\section{Number of levels in an open 4d shell}

For an ion with configuration $4\mathrm{d}^N$ outside closed subshells, the number of fine-structure levels $\mathcal{L}_N$ equals the number of $N$-electron states whose total magnetic quantum number has the smallest non-negative value, $M=0$ for even $N$ and $M=\tfrac12$ for odd $N$. A Gaussian estimate of that number for $1\le N\le 9$ is
\begin{equation}
\mathcal{L}_N\approx\binom{10}{N}\frac{1}{\sqrt{\pi N(10-N)/2}} .
\label{eq:short}
\end{equation}

\subsection{Premises and conventions}

\begin{itemize}
\item The ion is free of external fields, and coupling to the nuclear spin is left out. The electronic Hamiltonian then commutes with the total angular momentum $\mathbf{J}=\mathbf{L}+\mathbf{S}$.
\item The configuration is treated as isolated: the Hamiltonian acts within the space spanned by the states of $4\mathrm{d}^N$.
\item A level is one multiplet of $2J+1$ states with common $J$ and common energy. Two multiplets that happen to coincide in energy count as two levels.
\item Angular momenta are in units of $\hbar$, and $M$ is the eigenvalue of $J_z$.
\end{itemize}

A closed subshell can be filled in one way and contributes zero to $M$, so the 4d electrons alone determine the count.

\subsection{From levels to states}

A 4d electron has ten spin-orbital states, labelled by $m_l=-2,\dots,2$ and $m_s=\pm\tfrac12$. State $i$ carries $m_i=m_{l,i}+m_{s,i}$. By the Pauli principle, a basis of the configuration is obtained by choosing $N$ different states out of ten. This gives $\binom{10}{N}$ Slater determinants, each an eigenstate of $J_z$ with
\begin{equation}
M=\sum_{i=1}^{10} n_i m_i ,\qquad n_i\in\{0,1\},\qquad \sum_{i=1}^{10} n_i=N .
\label{eq:M}
\end{equation}
Let $g(M)$ be the number of determinants with a given $M$. It is the dimension of an eigenspace of $J_z$, so it does not depend on the basis or on the coupling scheme.

Rotations map the configuration space onto itself, so the space splits into multiplets. Because the Hamiltonian commutes with $\mathbf{J}$, these multiplets can be chosen as its levels. A level with quantum number $J$ contains one state for each $M=-J,-J+1,\dots,J$. If $D(J)$ levels have quantum number $J$, then
\begin{equation}
g(M)=\sum_{J\ge |M|} D(J).
\label{eq:gD}
\end{equation}

Each $m_i$ is half an odd integer. Hence $M$ and $J$ are integers for even $N$ and half odd integers for odd $N$. Let $M_0=0$ in the first case and $M_0=\tfrac12$ in the second. Every possible $J$ satisfies $J\ge M_0$, so at $M=M_0$ the sum in \eqref{eq:gD} includes every level once:
\begin{equation}
\mathcal{L}_N=\sum_J D(J)=g(M_0).
\label{eq:exact}
\end{equation}
This step involves no approximation beyond the premises.

\subsection{Mean and variance of $M$}

Give all $\binom{10}{N}$ determinants equal weight and denote the average by $\langle\cdot\rangle$. The fraction of determinants in which state $i$ is occupied, and the fraction in which two different states $i$ and $j$ are both occupied, are
\begin{equation}
\langle n_i\rangle=\frac{\binom{9}{N-1}}{\binom{10}{N}}=\frac{N}{10},\qquad
\langle n_in_j\rangle=\frac{N(N-1)}{90}\quad(i\ne j).
\label{eq:occ}
\end{equation}
The second fraction follows by choosing the first occupied state with probability $N/10$ and the second, from the nine that remain, with probability $(N-1)/9$.

The values $m_i$ occur in pairs of opposite sign, so $\sum_i m_i=0$ and $\langle M\rangle=0$. It also follows that
\begin{equation}
\sum_{i\ne j}m_im_j=\Bigl(\sum_i m_i\Bigr)^2-\sum_i m_i^2=-\sum_i m_i^2 .
\end{equation}
Since $n_i^2=n_i$, the variance is
\begin{equation}
\sigma^2=\langle M^2\rangle
=\left[\frac{N}{10}-\frac{N(N-1)}{90}\right]\sum_i m_i^2
=\frac{N(10-N)}{90}\sum_i m_i^2 .
\end{equation}
The remaining sum runs over both spin directions. The terms linear in $m_l$ cancel between them:
\begin{equation}
\sum_i m_i^2=\sum_{m_l=-2}^{2}\left[\left(m_l+\tfrac12\right)^2+\left(m_l-\tfrac12\right)^2\right]
=2\sum_{m_l=-2}^{2}m_l^2+\frac52=\frac{45}{2}.
\end{equation}
Therefore
\begin{equation}
\sigma^2=\frac{N(10-N)}{4}.
\label{eq:var}
\end{equation}

\subsection{Gaussian estimate}

Define $\varphi(\theta)=\langle e^{i\theta M}\rangle$. Any two possible values of $M$ differ by an integer, and $\int_{-\pi}^{\pi}e^{i\theta k}\,d\theta$ equals $2\pi$ for $k=0$ and vanishes for every other integer $k$. Hence
\begin{equation}
g(M)=\binom{10}{N}\frac{1}{2\pi}\int_{-\pi}^{\pi}\varphi(\theta)\,e^{-i\theta M}\,d\theta .
\label{eq:fourier}
\end{equation}
Reversing the sign of every $m_i$ merely permutes the ten states, so $g(M)=g(-M)$ and $\varphi$ is real and even. Near $\theta=0$,
\begin{equation}
\ln\varphi(\theta)=-\frac{\sigma^2\theta^2}{2}+O(\theta^4).
\end{equation}

Two approximations now enter: the terms of fourth and higher order in $\ln\varphi$ are dropped, and the integration range is extended to the whole real line. The integral becomes the Fourier transform of a Gaussian:
\begin{equation}
g(M)\approx\binom{10}{N}\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-\sigma^2\theta^2/2}\,e^{-i\theta M}\,d\theta
=\binom{10}{N}\frac{e^{-M^2/(2\sigma^2)}}{\sqrt{2\pi\sigma^2}} .
\label{eq:gauss}
\end{equation}
Setting $M=M_0$ and inserting \eqref{eq:var} gives
\begin{equation}
\mathcal{L}_N\approx\binom{10}{N}\frac{1}{\sqrt{\pi N(10-N)/2}}\times
\begin{cases}
1, & N\ \text{even},\\[2pt]
\exp\left[-\dfrac{1}{2N(10-N)}\right], & N\ \text{odd}.
\end{cases}
\label{eq:full}
\end{equation}
For odd $N$ between 1 and 9, $N(10-N)\ge 9$, so the exponent has magnitude at most $1/18$. Replacing the exponential factor by 1 gives the short form \eqref{eq:short} for both parities.

The estimate is unchanged under $N\to10-N$. The exact count has the same symmetry: exchanging occupied and empty states turns $M$ into $-M$, because the ten $m_i$ sum to zero.

$N$, the number of 4d electrons, runs from 1 to 9 in the figure, which compares the short form \eqref{eq:short} with the exact counts $g(M_0)$; the curve between integer $N$ only guides the eye. Both are symmetric about their maximum at $N=5$. The estimate nearly coincides with the exact count for even $N$ and lies above it for odd $N$.

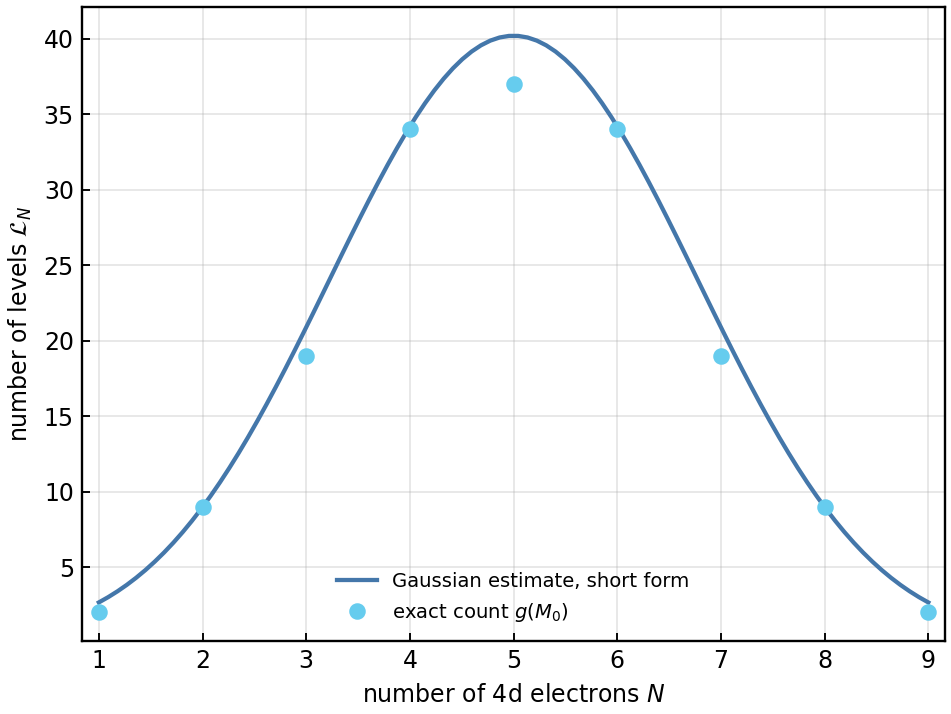

\subsection{Illustration: Sb$^{10+}$ with ground configuration $4\mathrm{d}^5$}

Antimony has atomic number 51, so Sb$^{10+}$ has 41 electrons. Of these, 36 fill the subshells 1s to 4p, including 3d, and 5 occupy 4d. The configuration has 252 states. Since $N$ is odd, the levels are counted at $M=\tfrac12$.

\paragraph{Exact count.} Let $k$ electrons have spin up. They occupy a set $A$ of $k$ values of $m_l$. The $5-k$ spin-down electrons leave a set $B$ of $k$ values empty. The five values of $m_l$ sum to zero, so the spin-down electrons contribute $-\sum_B m_l$ to the orbital part. The spin part is $k-\tfrac52$. The condition $M=\tfrac12$ becomes
\begin{equation}
\sum_A m_l-\sum_B m_l=3-k .
\label{eq:cond}
\end{equation}
For $k=0$ and $k=5$ the left side is zero and the right side is not, so these cases contribute nothing.

For $k=1$ and $k=4$, each sum takes every value from $-2$ to $2$ once; for $k=4$ the sum is minus the omitted value. For $k=2$, the sums $-3,-2,\dots,3$ occur $1,1,2,2,2,1,1$ times. The same list holds for $k=3$, again by taking the omitted values. Multiplying the frequencies of sums that satisfy \eqref{eq:cond} and adding the products gives
\begin{equation}
\begin{array}{c|cccc}
k & 1 & 2 & 3 & 4\\ \hline
\text{required difference} & 2 & 1 & 0 & -1\\
\text{number of states} & 3 & 14 & 16 & 4
\end{array}
\end{equation}
The total is $\mathcal{L}_5=37$ levels.

\paragraph{Gaussian estimate.} Equation \eqref{eq:var} gives $\sigma^2=6.25$. The short form \eqref{eq:short} yields
\begin{equation}
\mathcal{L}_5\approx\frac{252}{\sqrt{25\pi/2}}=40.2,
\end{equation}
and the factor $e^{-1/50}$ from \eqref{eq:full} changes this to 39.4. The two estimates exceed the exact count by 8.7\,\% and 6.5\,\%, respectively. Thus the 252 states of the Sb$^{10+}$ ground configuration form 37 levels.